# Bent's rule from constrained minimisation: limits and scaling

## Model and conventions

The central atom carries four real orthonormal hybrids built from one s and three p orbitals,

$$h_i=\sqrt{f_i}\,s+\sqrt{1-f_i}\,p_i ,$$

where $f_i$ is the s fraction and $p_i$ is a normalised p orbital along the hybrid's axis. The hybrids span the same space as the atomic orbitals, so normalisation of $s$ gives $\sum_i f_i=1$. Any non-negative $f_i$ with this sum can be realised, because the unit column $(\sqrt{f_i})$ can be completed to an orthogonal matrix. Orthogonality of two hybrids gives Coulson's theorem for the angle between their axes:

$$\cos\theta_{ij}=-\sqrt{\frac{f_if_j}{(1-f_i)(1-f_j)}}. \tag{1}$$

The results hold under four premises:

- The p orbitals are degenerate, and the gap $\Delta=\varepsilon_p-\varepsilon_s$ is positive.
- The density matrix on the central atom is diagonal in the hybrids, with populations $0\le n_i\le2$ that stay fixed as the $f_i$ vary. A substituent counts as more electronegative when it leaves a smaller $n_i$.
- All other dependence of the energy on hybridisation is a quadratic penalty with one stiffness $k>0$.
- Bonds lie along the hybrid axes.

The energy is then

$$E=\sum_i n_i\left[f_i\varepsilon_s+(1-f_i)\varepsilon_p\right]+\frac k2\sum_i(f_i-f_0)^2 . \tag{2}$$

Angles in formulas are in radians, and $\theta_T=\arccos(-1/3)$ is the tetrahedral angle, 109.47°.

## The minimum

With a Lagrange multiplier $\mu$ for the sum rule, stationarity reads $-n_i\Delta+k(f_i-f_0)=\mu$. Averaging over the four hybrids gives $\mu=-\bar n\Delta+k(1/4-f_0)$, where $\bar n$ is the mean population. Subtraction leaves

$$f_i-\frac14=\frac{\Delta}{k}\,(n_i-\bar n). \tag{3}$$

The reference $f_0$ has dropped out, so we set it to $1/4$. Since $E$ is strictly convex, (3) is the unique minimum provided it makes no $f_i$ negative.

This is Bent's rule: s character goes to the hybrids holding most charge on the central atom, and p character to those facing electronegative substituents.

## Dimensional analysis

The term $\varepsilon_p\sum_i n_i$ in (2) is constant, and a common shift of all $n_i$ adds another constant. What remains is two energies, $\Delta$ and $k$, and the population differences.

In SiH₃X, uniqueness of the minimum forces the three Si–H hybrids to be equivalent. One coordinate $y$ therefore describes the hybrids, and one dimensionless group $x$ drives it:

$$f_H=\frac{1+y}{4},\qquad f_X=\frac{1-3y}{4},\qquad x=\frac{\Delta\,\delta}{k},\qquad \delta=n_H-n_X .$$

Non-negative fractions require $-1\le y\le1/3$. Substitution in (2) gives

$$E(y)-E(0)=\frac{3k}{8}\,(y^2-2xy).$$

The minimum is at $y=x$ for $-1\le x\le1/3$ and at the nearer end point otherwise. The energy gain $G=E(0)-E_{\min}$ is

$$G=\begin{cases}\tfrac34\Delta\lvert\delta\rvert-\tfrac38k, & x\le-1,\\[2pt] 3\Delta^2\delta^2/(8k), & -1\le x\le\tfrac13,\\[2pt] \tfrac14\Delta\,\delta-\tfrac1{24}k, & x\ge\tfrac13 .\end{cases} \tag{4}$$

Let $\alpha$ be the H–Si–H angle and $\beta$ the H–Si–X angle. Equation (1) gives $\cos^2\beta=(1-3y)/(9-3y)$, and hence

$$\cos\alpha=-\frac{1+y}{3-y},\qquad \beta=\frac\pi2+\arctan\sqrt{\frac{1-3y}{8}} . \tag{5}$$

For $-1<x<1/3$ the slopes are

$$\frac{d\alpha}{dx}=\frac{\sqrt2}{(3-x)\sqrt{1-x}},\qquad \frac{d\beta}{dx}=-\frac{\sqrt2}{(3-x)\sqrt{1-3x}} . \tag{6}$$

Throughout this interval, a more electronegative X opens H–Si–H and closes H–Si–X. The angles determine $x$, but cannot separate $\Delta$, $\delta$ and $k$.

## Three regimes

### Weak drive, $\lvert x\rvert\ll1$

Expanding (6) to first order and integrating gives

$$\alpha-\theta_T=\frac{\sqrt2}{3}x\left(1+\frac{5x}{12}\right)+O(x^3),\qquad \beta-\theta_T=-\frac{\sqrt2}{3}x\left(1+\frac{11x}{12}\right)+O(x^3). \tag{7}$$

The two changes are equal and opposite at first order, with magnitude 27.0° per unit of $x$. Their sum begins at second order, as $-\sqrt2\,x^2/6$.

### Planar limit, $x\to1/3$

With $\eta=1/3-x>0$, equations (5) and (6) give

$$\alpha=\frac{2\pi}{3}-\frac{3\sqrt3}{8}\eta+O(\eta^2),\qquad \beta=\frac\pi2+\sqrt{\frac{3\eta}{8}}\left(1-\frac\eta8+O(\eta^2)\right). \tag{8}$$

The square root appears because $f_X=3\eta/4$ vanishes linearly while (1) contains $\sqrt{f_X}$. For $x\ge1/3$ the angles are saturated: SiH₃ is planar with sp² hybrids, and X is bound through a pure p orbital.

### Opposite limit, $x\to-1$

With $\xi=1+x>0$,

$$\alpha=\frac\pi2+\frac\xi4+O(\xi^2),\qquad \beta=\arccos\left(-\frac1{\sqrt3}\right)-\frac{\sqrt2}{8}\xi+O(\xi^2).$$

Here $f_H=\xi/4$ and $1-f_X=3\xi/4$ vanish together, so their square roots cancel in (1) and $\beta$ is linear. For $x\le-1$ the Si–H hybrids are three perpendicular p orbitals. The X hybrid is then pure s and has no axis, so we measure $\beta$ from the threefold axis.

## Crossovers

For $0<x<1/3$ the leading terms of (7) and (8) offer two laws:

$$\beta_{\rm lin}=\theta_T-\frac{\sqrt2}{3}x,\qquad \beta_{\rm root}=\frac\pi2+\sqrt{\frac{1-3x}{8}} .$$

Both lie above $\beta$. The first is a tangent to a curve that (6) shows to be concave, and the second replaces an arctangent by its argument. Their errors are therefore equal where the laws intersect.

The difference $\beta_{\rm lin}-\beta_{\rm root}$ is convex, negative at $x=0$ and positive at $x=1/3$, so it has one zero between them. That zero is at $x_\times$ = 0.118, where each law errs by 0.42°. The linear law is the closer one below $x_\times$, and the square-root law above it.

Compared with the full angle $\beta$ from (5), plotted from $x=0$ to the planar limit $x=1/3$, each law is exact at one end and lies too high elsewhere. The linear law misses the steep fall to a right angle and errs by 10.5° at $x=1/3$, whereas the square-root law errs by only 0.79° even at $x=0$.

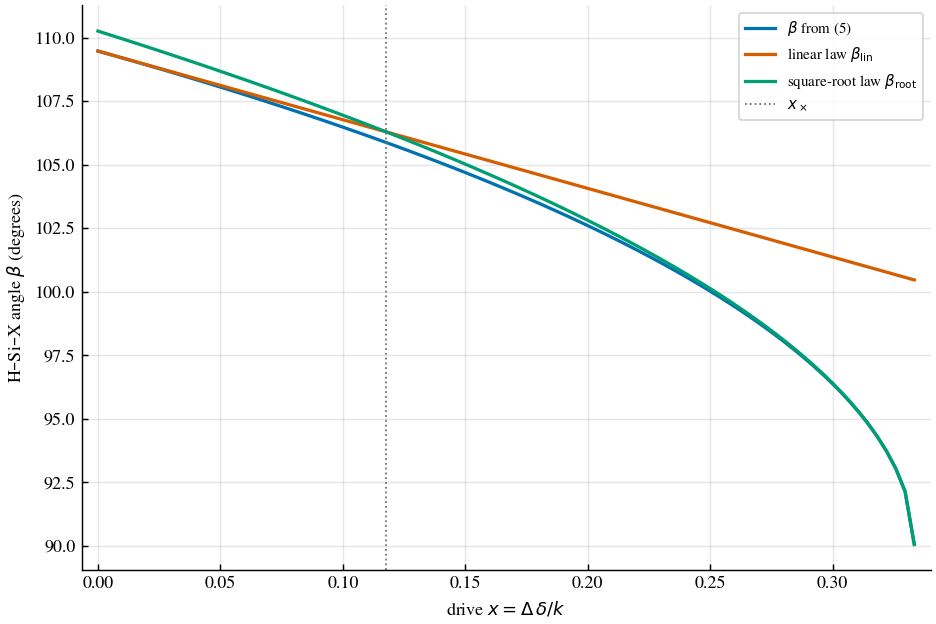

Saturation sets in at $k_c=3\Delta\delta$ for $\delta>0$ and at $k_c=\Delta\lvert\delta\rvert$ for $\delta<0$. Varying one parameter at a time gives:

| Parameter | Small | Large |
|---|---|---|
| $k$ | for $k\le k_c$, angles saturated; $G$ falls from its $k\to0$ limit linearly in $k$ | angle changes and $G$ fall as $1/k$ |
| $\Delta$ | angle changes $\propto\Delta$, $G\propto\Delta^2$ | angles saturated; $G$ linear in $\Delta$ |
| $\lvert\delta\rvert$ | angle changes $\propto\delta$, $G\propto\delta^2$ | bounded by $\lvert\delta\rvert\le2$ |

The bound on $\delta$ implies $\lvert x\rvert\le2\Delta/k$. No choice of populations reaches the planar limit if $k>6\Delta$, and none reaches the opposite limit if $k>2\Delta$.

## Numbers for SiH₃F and SiH₃CH₃

All parameters here are assumed, so the results belong to the model and not to the real molecules. We assume $\Delta$ = 7 eV, $k$ = 50 eV and $n_H$ = 0.9 for both molecules, with the assumed $n_X$ listed below. The last column reverses the assumed ordering of methyl and hydrogen.

| Quantity | SiH₃F | SiH₃CH₃ | SiH₃CH₃, reversed |
|---|---|---|---|
| $n_X$ (assumed) | 0.4 | 0.8 | 1.0 |
| $x$ | 0.070 | 0.014 | -0.014 |
| $f_H$ | 0.2675 | 0.2535 | 0.2465 |
| $f_X$ | 0.1975 | 0.2395 | 0.2605 |
| $\alpha$ (degrees) | 111.42 | 109.85 | 109.10 |
| $\beta$ (degrees) | 107.45 | 109.09 | 109.84 |
| $G$ (meV) | 92 | 3.7 | 3.7 |
| $k_c$ (eV) | 10.5 | 2.1 | 0.7 |

These parameters satisfy $k>6\Delta$, and the first two columns have $0<x<x_\times$. The direction of the methyl distortion follows the assumed sign of $\delta$, whereas $G$ is the same for both signs.

For two molecules sharing $\Delta$ and $k$, equation (7) gives

$$\frac{\alpha_{\rm F}-\theta_T}{\alpha_{\rm Me}-\theta_T}=\frac{\delta_{\rm F}}{\delta_{\rm Me}}\left[1+\frac5{12}(x_{\rm F}-x_{\rm Me})+O(x^2)\right],$$

so the leading ratio is independent of both energies. For the first two columns it is 5.000, the first correction raises it to 5.117, and (5) gives 5.121.

Lowering $k$ brings the fluoride model to $x_\times$ at 29.7 eV and the methyl model at 5.94 eV. Three further assumed stiffnesses show the fluoride model passing from the linear law to the square-root law (angles in degrees):

| $k$ (eV) | $x$ | $\beta$ from (5) | $\beta_{\rm lin}$ | $\beta_{\rm root}$ |
|---|---|---|---|---|
| 100 | 0.035 | 108.49 | 108.53 | 109.16 |
| 30 | 0.117 | 105.91 | 106.32 | 106.33 |
| 12 | 0.292 | 97.13 | 101.59 | 97.16 |